## Appendix: Surface Green function from decaying modes, solved for a two-orbital model of the basal surface of Bi₂Se₃

### General statement

A half-crystal is divided into principal layers $n=0,1,2,\dots$ with $N$ orthonormal orbitals each, such that only adjacent layers couple. Layer 0 is the surface. With $H_{10}=H_{01}^\dagger$, $H_{00}=H_{00}^\dagger$ and $H_{01}$ invertible, a state obeys

$$H_{10}\psi_{n-1}+H_{00}\psi_n+H_{01}\psi_{n+1}=E\psi_n\quad(n\ge1),\qquad H_s\psi_0+H_{01}\psi_1=E\psi_0 ,$$

where $H_s=H_s^\dagger$ is the surface block. The ansatz $\psi_n=\lambda^n u$ gives

$$P(\lambda)u=0,\qquad P(\lambda)=H_{10}\lambda^{-1}+H_{00}-E+H_{01}\lambda .$$

For real $E$, $P(\lambda)^\dagger=P(1/\lambda^*)$, so the $2N$ roots of $\det P$ pair as $\lambda$ and $1/\lambda^*$. A root with $|\lambda|=1$ is a Bloch wave and requires $E$ to be a band energy. In a gap, therefore, $N$ roots lie inside the unit circle. Inside a band, $E$ is replaced by $E+i\eta$ with $\eta\to0^+$. Bloch energies are real, so no root crosses the circle on the way from the gap to $E+i\eta$, and $N$ roots stay inside.

Let these $N$ roots be distinct. They form the diagonal matrix $\Lambda$, and their vectors $u_j$ are the columns of $U$. Where $\det U\neq0$, the decaying solutions obey $\psi_{n+1}=T\psi_n$ with $T=U\Lambda U^{-1}$. The columns of the Green function obey the same relation, $G_{10}=TG_{00}$, and the surface row of $(E-H)G=1$ gives

$$G_{00}=[E-H_s-H_{01}T]^{-1},\qquad g_s=[E-H_{00}-H_{01}T]^{-1}=TH_{10}^{-1}. \tag{1}$$

Here $g_s$ belongs to the ideal surface, $H_s=H_{00}$. Its last form follows from $P(\lambda_j)u_j=0$, which reads $(E-H_{00})U-H_{01}U\Lambda=H_{10}U\Lambda^{-1}$.

A surface state in a gap is $\psi_n=U\Lambda^n c$ with $c\neq0$. The surface equation then requires

$$D(E)=\det[(E-H_s)U-H_{01}U\Lambda]=0. \tag{2}$$

Two cases follow:

- If $\det U\neq0$, condition (2) is $\det[E-H_s-H_{01}T]=0$.
- If $H_s=H_{00}$, then $D=\det H_{10}\,\det U/\det\Lambda$, and condition (2) is $\det U=0$. The state is then a pole of $T$.

### The model

At zero in-plane wave vector, take the four-band lattice Hamiltonian with two orbitals of opposite parity and two spins,

$$h(k)=(m-2b\cos k)\,\tau_z-a\sin k\,\tau_y ,$$

which is the same for both spins. Here $k$ is the phase per layer, and energies count from midgap. One spin block with $N=2$ suffices, and each level found below is doubly degenerate.

In the basis $A,B=(|+\rangle\pm|-\rangle)/\sqrt2$ of the two parity orbitals, with $p=b+a/2$ and $r=b-a/2$,

$$H_{00}=\begin{pmatrix}0&m\\m&0\end{pmatrix},\quad H_{01}=\begin{pmatrix}0&-p\\-r&0\end{pmatrix},\quad H_{10}=\begin{pmatrix}0&-r\\-p&0\end{pmatrix}.$$

The mode equations are $E\psi_A=q(\lambda)\psi_B$ and $E\psi_B=q(1/\lambda)\psi_A$, with $q(\lambda)=m-p\lambda-r/\lambda$. With $s=\lambda+1/\lambda$, their determinant gives

$$pr\,s^2-m(p+r)s+m^2+(p-r)^2-E^2=0. \tag{3}$$

**Parameters.** The assumed values are $b=$ 0.4 eV and $a=$ 0.5 eV. The gap of the model is set to the compiled band gap of Bi₂Se₃, $E_g=$ 0.3 eV (Sudong Park 2016). Since

$$E^2=(m-2b\cos k)^2+a^2(1-\cos^2k)$$

is convex in $\cos k$ for $2b>a$ and falls up to $\cos k=1$ for $a^2>2b(2b-m)>0$, the gap is $2(2b-m)$. Hence $m=2b-E_g/2=$ 0.650 eV, $p=$ 0.650 eV and $r=$ 0.150 eV, which satisfy both inequalities.

### Closed solution for the ideal surface

For $E\neq0$ the mode vectors are $u_j=(q(\lambda_j)/E,\,1)^T$. With $\Pi=\lambda_1\lambda_2$,

$$\det U=\frac{q(\lambda_1)-q(\lambda_2)}{E}=\frac{(\lambda_1-\lambda_2)(r-p\Pi)}{E\,\Pi}.$$

Equation (1) gives $g_{BB}=-T_{BA}/p$, and $T_{BA}=(\lambda_1-\lambda_2)/\det U$, so

$$g_{BB}(E)=\frac{E\,\Pi}{p\,(p\Pi-r)} . \tag{4}$$

At $E=0$ the orbitals decouple. Modes on $B$ obey $p\lambda^2-m\lambda+r=0$, and modes on $A$ have the reciprocal roots. For $0<r<p$ there are two cases:

- If $|m|<p+r=2b$, the polynomial is positive at $\lambda=\pm1$ and its roots have product $r/p<1$. Both roots lie inside the unit circle, so both columns of $U$ are $(0,1)^T$ and $\det U=0$. A surface state exists at midgap.
- If $|m|>2b$, one root on $B$ and one on $A$ lie inside. Then $\det U\neq0$, and midgap holds no surface state.

The parameters belong to the first case, with

$$\lambda_{1,2}=\frac{m\pm\sqrt{m^2-4pr}}{2p},$$

that is, $\lambda_1=$ 0.639 and $\lambda_2=$ 0.361. The state is $\psi_{n,A}=0$, $\psi_{n,B}\propto\lambda_1^{n+1}-\lambda_2^{n+1}$, which would vanish on a fictitious layer $n=-1$. Summing the geometric series gives its weight on the surface layer,

$$Z=\frac{(1-\Pi)\,[(1+\Pi)^2-(\lambda_1+\lambda_2)^2]}{1+\Pi}=\frac{a\,(4b^2-m^2)}{2b\,p^2}=\ 0.322. \tag{5}$$

By the spectral representation of the Green function, $E\,g_{BB}\to Z$ as $E\to0$.

The hexagonal cell of a rhombohedral lattice spans three lattice layers. With the compiled $c=$ 28.636 Å (Xin Luo 2012) and one principal layer per lattice layer, the spacing is $c/3=$ 9.55 Å. The slower mode of the model then has the amplitude decay length $(c/3)/\ln(1/\lambda_1)=$ 21.3 Å.

### A modified surface layer

Now let $H_s=H_{00}+V|B\rangle\langle B|$. Where $\det U\neq0$,

$$\det[E-H_s-H_{01}T]=-\frac{pr}{\Pi}\,\bigl[1-V g_{BB}(E)\bigr]. \tag{6}$$

The term that places a surface state at a chosen gap energy $E$ is therefore

$$V=\frac1{g_{BB}(E)}=\frac{p\,(p\Pi-r)}{E\,\Pi}.$$

For $E=$ 0.05 eV, equation (3) gives $s_1=$ 2.18 and $s_2=$ 3.16. Both exceed 2, so the decaying roots are $\lambda_j=s_j/2-\sqrt{s_j^2/4-1}$, namely 0.658 and 0.357. Their product is $\Pi=$ 0.2352, and

$$g_{BB}=\ 6.28\ \mathrm{eV^{-1}},\qquad V=\ 0.159\ \mathrm{eV}.$$

Numerical diagonalisation of a slab of 30 layers, with this $V$ on its first layer, gives a level at 0.050000 eV.

The plot below shows the term $V=1/g_{BB}(E)$ that places the surface state at energy $E$, with $b=$ 0.4 eV, $a=$ 0.5 eV and $E_g=$ 0.3 eV held fixed, and the midgap approximation $V\approx E/Z$ that follows from (5). The two agree near midgap, while at higher energies in the gap the required term rises increasingly above the straight line.

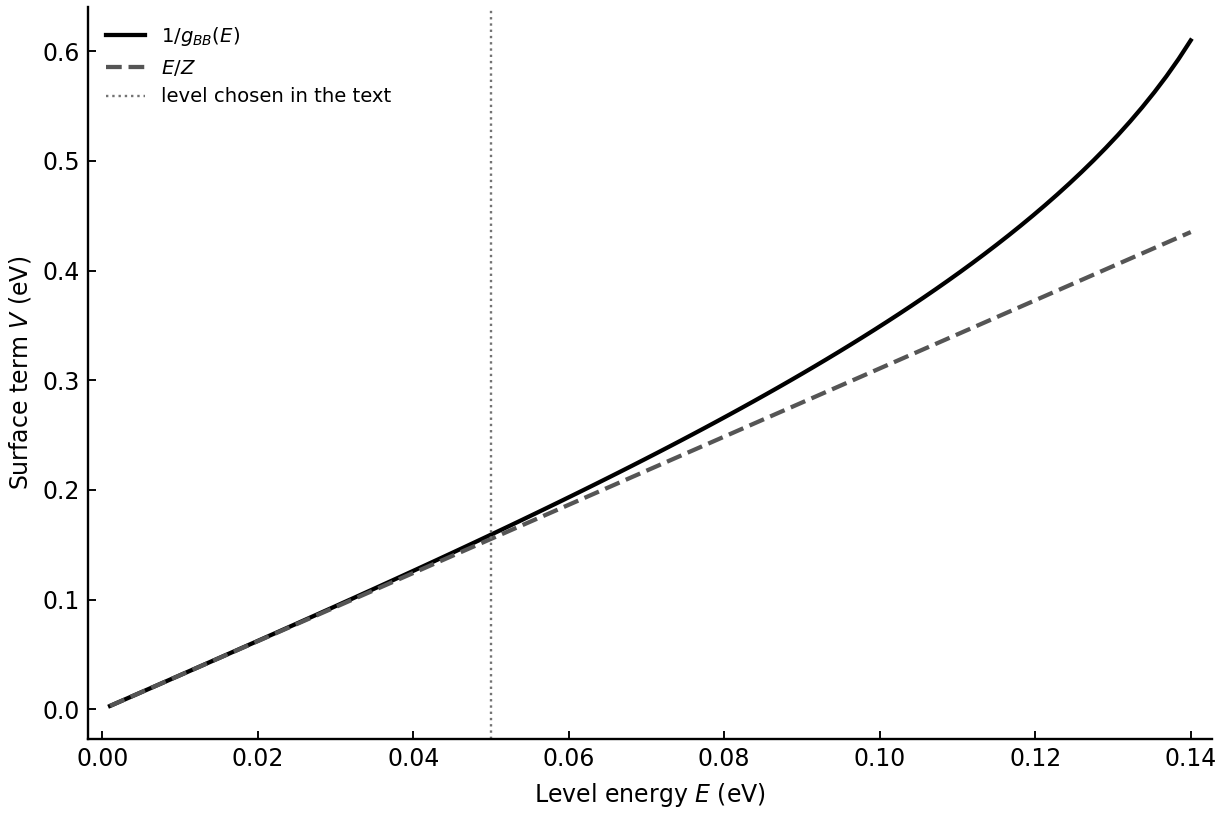

### Comparison with the general statement

| Surface | $\det U$ at the level | $\det[E-H_s-H_{01}T]$ | Level (eV) |
|---|---|---|---|
| ideal, $V=0$ | 0 | tends to $-p^2=$ −0.422 eV² | 0 |
| $V=$ 0.159 eV on $B$ | nonzero | 0 | 0.05 |

In the first row $\Pi\to r/p$, so the determinant in (6) stays finite while $T$ and $g_{BB}$ diverge. In the second row $T$ is finite and the determinant vanishes. Both levels are zeros of $D(E)$ in (2), which therefore covers the ideal and the modified surface with one condition.